# Shielding of a mode III crack by a screw dislocation: comments in the margin

**The result under comment.** A screw dislocation lies parallel to a crack front, on the crack plane, at a distance $r$ ahead of the tip. With the sign of Burgers vector that shields, the tip intensity is

$$k=K-\frac{\mu b}{\sqrt{2\pi r}} .$$

Without lattice friction, the forces from load and image balance at

$$r_0=\frac{\mu^2b^2}{8\pi K^2}.$$

The balance is unstable, and there $k=-K$.

## Comment 1. "A crack under load K, with a dislocation of strength b"

These words hide the geometry, two signs and four conditions.

The solid is infinite, homogeneous, linear elastic and at rest. It is isotropic with shear modulus $\mu$ until Comment 9. The displacement is $w(x,y)$ along the axis $\hat z$, which is the direction of the crack front. The crack occupies $y=0$, $x<0$. Its tip is held at the origin and its faces carry no traction. The dislocation line passes through $(r,0)$ with $r>0$ and can move along $x$. No body force acts, and no line force acts on the dislocation.

From here on $z=x+iy$ denotes the complex position in the plane. The root $\sqrt z$ is cut along the crack and has positive real part off the cut.

The signs are these. $K>0$ means positive $\sigma_{yz}$ ahead of a loaded crack without a dislocation. $b>0$ means that $w$ grows by $b$ on a small counterclockwise circuit around the line, with $x$ to the right and $y$ upward. The remote load $K$ stays fixed when the line moves.

Equilibrium requires $\nabla^2w=0$. One can therefore write $\mu w=\operatorname{Im}f(z)$ with $f$ locally analytic. Since $\partial f/\partial x=f'$ and $\partial f/\partial y=if'$,

$$\sigma_{xz}=\mu\,\partial_xw=\operatorname{Im}f',\qquad \sigma_{yz}=\mu\,\partial_yw=\operatorname{Re}f',$$

so that $f'=\sigma_{yz}+i\sigma_{xz}$. The stress is single-valued, and so is $f'$. The problem is fixed by four conditions:

- (a) near the line, $f'-\mu b/[2\pi(z-r)]$ is bounded;
- (b) $\operatorname{Re}f'=0$ on both crack faces, with the stress continuous up to the faces away from the tip;
- (c) $\sqrt{|z|}\,|f'|$ is bounded near the tip;
- (d) $\sqrt{2\pi z}\,f'\to K$ as $|z|\to\infty$, uniformly in direction.

Condition (a) encodes $b$: the logarithm $\frac{\mu b}{2\pi}\log(z-r)$ gains $i\mu b$ on a counterclockwise circuit, so $w$ gains $b$.

## Comment 2. "The image dislocation follows by conformal mapping"

The map $\zeta=\sqrt z$ carries the cut plane to the half-plane $\operatorname{Re}\zeta>0$. The crack faces become the imaginary axis, and the line sits at $\zeta=\sqrt r$. Near it,

$$\zeta-\sqrt r=\frac{z-r}{2\sqrt r}+O\big((z-r)^2\big),$$

so a logarithm in $\zeta-\sqrt r$ has the same circulation as one in $z-r$.

The sign of the image comes from the free faces. By (b), the real part of $f$ must stay constant along each face. Put an image of opposite sign at $\zeta=-\sqrt r$:

$$f_d=\frac{\mu b}{2\pi}\log\frac{\zeta-\sqrt r}{\zeta+\sqrt r}.$$

On the faces $\zeta=it$ with real $t$, and $|it-\sqrt r|=|it+\sqrt r|$. The quotient has modulus one, so $\operatorname{Re}f_d=0$. The image point lies outside the half-plane and adds no singularity to the solid.

Now differentiate with respect to $z$, using $d\zeta/dz=1/(2\zeta)$:

$$f_d'=\frac{\mu b}{2\pi}\,\frac{1}{2\zeta}\left(\frac1{\zeta-\sqrt r}-\frac1{\zeta+\sqrt r}\right)=\frac{\mu b}{2\pi}\,\frac{1}{2\zeta}\,\frac{2\sqrt r}{\zeta^2-r}=\frac{\mu b}{2\pi(z-r)}\frac{\sqrt r}{\sqrt z}.$$

The load contributes $f_K'=K/\sqrt{2\pi z}$. It is imaginary on the faces, because $\sqrt z$ is imaginary there. The complete field is

$$f'(z)=\frac{K}{\sqrt{2\pi z}}+\frac{\mu b}{2\pi(z-r)}\frac{\sqrt r}{\sqrt z}.$$

It meets (a), since $\sqrt r/\sqrt z$ equals one at $z=r$ and is smooth there. It meets (b) by construction. Both terms grow as $|z|^{-1/2}$ at the tip, as (c) allows. The dislocation term falls as $|z|^{-3/2}$ far away, which gives (d).

## Comment 3. "This is the solution"

Could another field with the same $K$ and $b$ give another $k$? Let $D(z)$ be the difference of two functions $f'$ that both satisfy (a) to (d). Define

$$H(\zeta)=\zeta\,D(\zeta^2),\qquad \operatorname{Re}\zeta>0.$$

The poles at the line cancel and the remainder is bounded there, so $H$ is analytic in the half-plane after removal of that point singularity. On the imaginary axis both $\zeta$ and $D$ are imaginary, so $H$ is real. The Schwarz reflection $H(-\bar\zeta)=\overline{H(\zeta)}$ then extends $H$ to the whole plane, apart from $\zeta=0$.

By (c), $H$ is bounded near $\zeta=0$, so that singularity is removable too. By (d), $H\to0$ at infinity. Liouville's theorem gives $H=0$. The stress field of Comment 2 is therefore unique under the four conditions.

## Comment 4. "The tip intensity is lowered"

The local intensity is defined by the leading stress at the tip:

$$k=\lim_{z\to0}\sqrt{2\pi z}\,f'(z).$$

The factor $\sqrt z$ cancels in both terms:

$$k=K+\lim_{z\to0}\frac{\sqrt{2\pi}\,\mu b\sqrt r}{2\pi(z-r)}=K-\frac{\mu b}{\sqrt{2\pi r}}.$$

The minus sign arises because the tip lies on the negative side of the line, where $z-r=-r$. Reversing $b$ turns the subtraction into an addition, and the dislocation then antishields.

"Lowered" refers to the signed quantity $k$. Whether the magnitude $|k|$ falls below $K$ depends on $r$, as Comment 7 shows.

## Comment 5. "The force on the dislocation is b times the stress"

Which stress is meant, and does the image part carry a factor one half? Eshelby's contour integral answers both questions. In a homogeneous linear elastic solid without body force, the integral

$$J=\int\left(U\,dy-\sigma_{nz}\,\partial_xw\,ds\right),\qquad U=\frac{\sigma_{xz}^2+\sigma_{yz}^2}{2\mu},$$

taken counterclockwise, is the energy released per unit length of line and per unit advance in $x$ of the singularity inside. Here $\sigma_{nz}\,ds=\sigma_{xz}\,dy-\sigma_{yz}\,dx$ and $\partial_xw=\sigma_{xz}/\mu$. Substitution gives

$$J=\frac1{2\mu}\int\left[(\sigma_{yz}^2-\sigma_{xz}^2)\,dy+2\sigma_{xz}\sigma_{yz}\,dx\right]=\frac1{2\mu}\operatorname{Im}\int f'^2\,dz .$$

Around the line, write $f'=\mu b/[2\pi(z-r)]+s+O(z-r)$. The constant $s$ is the stress at the line after subtraction of the field that the same dislocation has in an uncracked solid. The residue of $f'^2$ is $\mu bs/\pi$. Since $s$ is real on the crack plane,

$$F=\frac1{2\mu}\operatorname{Im}\left(2\pi i\,\frac{\mu bs}{\pi}\right)=bs .$$

The force is the full product $bs$, image stress included. A positive $F$ points away from the tip.

It remains to find $s$. The load gives $K/\sqrt{2\pi r}$. The image gives

$$\lim_{z\to r}\frac{\mu b}{2\pi}\,\frac{\sqrt{r/z}-1}{z-r}=\frac{\mu b}{2\pi}\left.\frac{d}{dz}\sqrt{\frac rz}\,\right|_{z=r}=-\frac{\mu b}{4\pi r}.$$

Hence

$$F(r)=\frac{Kb}{\sqrt{2\pi r}}-\frac{\mu b^2}{4\pi r}.$$

The load repels the shielding dislocation from the tip, and the image attracts it.

## Comment 6. "Use K, not k, in the load force"

The shielded intensity $k$ already contains the dislocation's own contribution. Elimination of $K=k+\mu b/\sqrt{2\pi r}$ from the force gives

$$F=\frac{kb}{\sqrt{2\pi r}}+\frac{\mu b^2}{4\pi r}.$$

The second term has changed sign. Combining $k$ with the attractive image term would count the dislocation's field twice.

The contour integral supplies a check that bypasses $s$. On the crack faces $f'^2$ and $dz$ are both real, so the faces contribute nothing to $J$. A large contour from the lower face to the upper one therefore equals the sum of a small contour around the tip and one around the line. At large distance $f'^2$ approaches $K^2/(2\pi z)$, and near the tip it approaches $k^2/(2\pi z)$. These give $J=K^2/2\mu$ and $J=k^2/2\mu$, so

$$F=\frac{K^2-k^2}{2\mu}.$$

Insert $k$ from Comment 4 and factor the difference of squares:

$$F=\frac{b}{\sqrt{2\pi r}}\left(K-\frac{\mu b}{2\sqrt{2\pi r}}\right)=\frac{Kb}{\sqrt{2\pi r}}-\frac{\mu b^2}{4\pi r}.$$

This is the force of Comment 5.

## Comment 7. "The forces balance at r₀"

Without lattice friction, a resting line needs $F=0$. Multiplication of this condition by $4\pi r/b$ and division by $K$ give

$$2\sqrt{2\pi r}=\frac{\mu b}{K},\qquad\text{so}\qquad r_0=\frac{\mu^2b^2}{8\pi K^2}.$$

Does the dislocation stay there? Set $u=\sqrt{r_0/r}$. Since the two forces have equal size at $r_0$, their dependence on distance gives

$$F=\frac{\mu b^2}{4\pi r_0}\,(u-u^2),\qquad k=K(1-2u).$$

For $r>r_0$ one has $0<u<1$ and $F>0$, so the line is driven farther out. For $r<r_0$ one has $u>1$ and $F<0$, so it is drawn to the tip. The balance is unstable.

The second formula gives $k=-K$ at $r_0$. The near-tip sliding of the faces is then reversed, with the same magnitude of intensity as without the dislocation. In mode III the faces slide parallel to the front, so this reversal brings no overlap of the faces. The relation $F=(K^2-k^2)/2\mu$ shows why the two facts belong together: zero force requires $k^2=K^2$.

Shielding in magnitude, $|k|<K$, means $|1-2u|<1$, which is $r>r_0$. The tip intensity vanishes at $u=1/2$, or $r=4r_0$. There the outward force has its maximum, $K^2/2\mu$.

The force $F$ on the dislocation, in units of $K^2/2\mu$, is plotted against $r/r_0$ with its load and image parts, at fixed $K$, $b$ and $\mu$. The total rises through zero at $r_0$, which marks the unstable balance, and peaks at $4r_0$. Farther out it declines, and the image part fades faster than the load part.

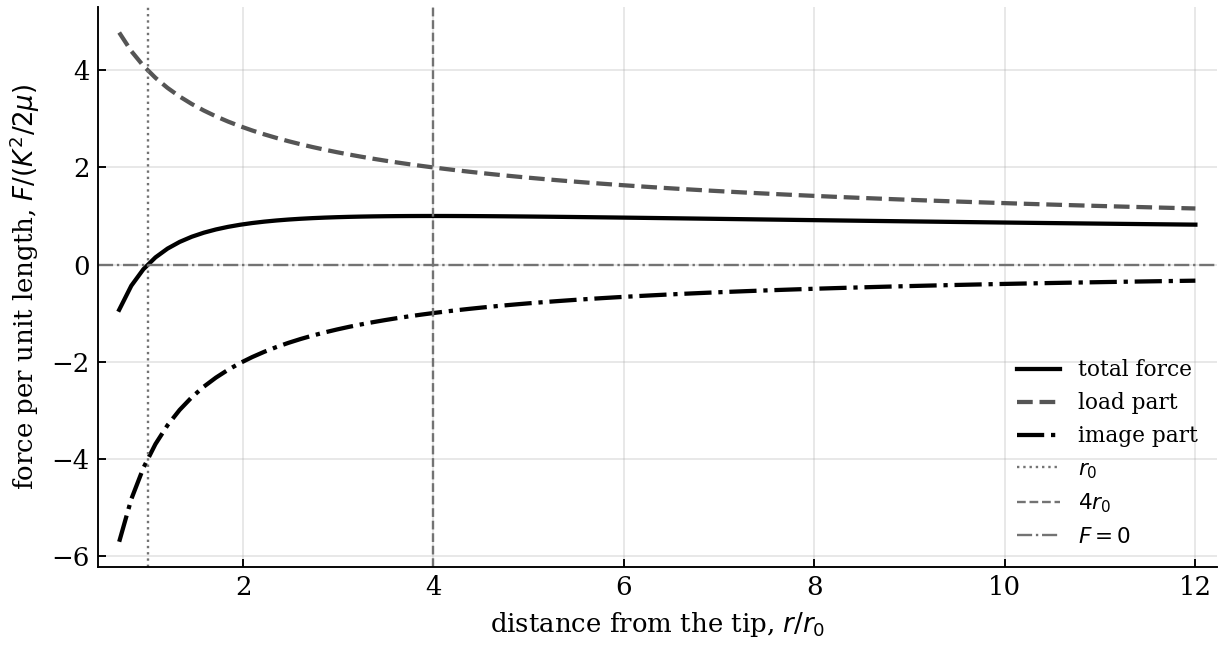

## Comment 8. "A barrier separates the tip from the free dislocation"

Consider a straight line at a distance $r_1<r_0$. The work per unit length needed to carry it out to the balance point is

$$W=-\int_{r_1}^{r_0}F\,dr=\int_{r_1}^{r_0}\left(\frac{\mu b^2}{4\pi r}-\frac{Kb}{\sqrt{2\pi r}}\right)dr .$$

Equality of the two forces at $r_0$ lets the load term be written as $\mu b^2/(4\pi\sqrt{r_0r})$. The integral becomes

$$W=\frac{\mu b^2}{4\pi}\left[\ln\frac{r_0}{r_1}-2+2\sqrt{\frac{r_1}{r_0}}\right].$$

The lower limit cannot be set to zero, because the logarithm would diverge. The barrier therefore needs a starting distance as an additional datum, whereas $r_0$ does not.

## Comment 9. "For a cubic crystal, insert the shear modulus"

A cubic crystal has more than one shear stiffness. Let the front and the Burgers vector lie along $[1\bar10]$, in a crystal with a mirror plane normal to that direction. The mirror symmetry removes the coupling between $w$ and the in-plane displacements. What remains is

$$\sigma_{xz}=c_{55}\,\partial_xw+c_{45}\,\partial_yw,\qquad \sigma_{yz}=c_{45}\,\partial_xw+c_{44}\,\partial_yw ,$$

where lower-case constants refer to the axes of the crack. Define $M=\sqrt{c_{44}c_{55}-c_{45}^2}$ and new coordinates

$$X=x-\frac{c_{45}}{c_{44}}\,y,\qquad Y=\frac{M}{c_{44}}\,y .$$

Then $\partial_xw=\partial_Xw$ and $c_{44}\partial_yw=-c_{45}\partial_Xw+M\partial_Yw$. Completing the square in the energy density gives

$$\tfrac12\left[c_{55}(\partial_xw)^2+2c_{45}\,\partial_xw\,\partial_yw+c_{44}(\partial_yw)^2\right]=\frac{M^2}{2c_{44}}\left[(\partial_Xw)^2+(\partial_Yw)^2\right].$$

With $dx\,dy=(c_{44}/M)\,dX\,dY$, the energy is that of an isotropic solid of modulus $M$. On the crack plane $X=x$, so $r$ is unchanged. The circuit keeps its sense because $M/c_{44}>0$, so $b$ is unchanged. Finally, $\sigma_{yz}=M\,\partial_Yw$, so $K$ and $k$ keep their definitions. The formulas for $k$, $F$, $r_0$ and $W$, and the energy release rate $K^2/2\mu$ of the loaded crack without a dislocation, therefore hold with $\mu$ replaced by $M$.

To evaluate $M$, take the axes $[001]$ and $[110]$ normal to the front. A gradient of $w$ along $[001]$ meets the stiffness $C_{44}$. A gradient $g$ along $[110]$ produces cube-axis strains $g/2$ and $-g/2$ without shear. The corresponding stresses are $\pm(C_{11}-C_{12})g/2$, and resolving them back gives the stiffness $(C_{11}-C_{12})/2$. The mixed constant vanishes for these axes. A rotation about the front leaves the determinant unchanged, so for every crack plane containing $[1\bar10]$

$$M=\sqrt{\frac{C_{44}\,(C_{11}-C_{12})}{2}} .$$

## Comment 10. "Numbers for germanium at 700 K"

Take the crack plane and the glide plane as the same $(111)$ plane, with front and Burgers vector along $[1\bar10]$. The compiled values by Råsander (2015) are $C_{11}$ = 129 GPa, $C_{12}$ = 48 GPa and $C_{44}$ = 67 GPa. Their temperature is not stated. The model adopts them at 700 K, together with an assumed Burgers vector of 0.4 nm, so the results below are those of the model.

The modulus is $M$ = 52.1 GPa. Let the load supply an energy release rate $K^2/2M$ of 0.1 J/m² in the absence of the dislocation. Then $K$ = 0.102 MPa m$^{1/2}$, and

$$r_0=\frac{M^2b^2}{8\pi K^2}$$

gives 1.66 nm, or 4.15 Burgers vectors.

Place the dislocation at $r$ = 50 nm, outside the balance point. The tip intensity is $k$ = 0.0649 MPa m$^{1/2}$, which is 0.636 of $K$. The force on the line is 0.0596 N/m, directed away from the tip. Without friction the line does not rest there.

For the barrier, assume a starting distance $r_1$ = 0.4 nm. Comment 8 then gives $W$ = 1.67 eV/nm. At 700 K the thermal energy $k_BT$ is 0.0603 eV. It equals the barrier of a straight segment of length $k_BT/W$ = 0.0360 nm, which is shorter than the Burgers vector. In this model, moving even one Burgers vector's length of straight line from $r_1$ to $r_0$ costs more than $k_BT$.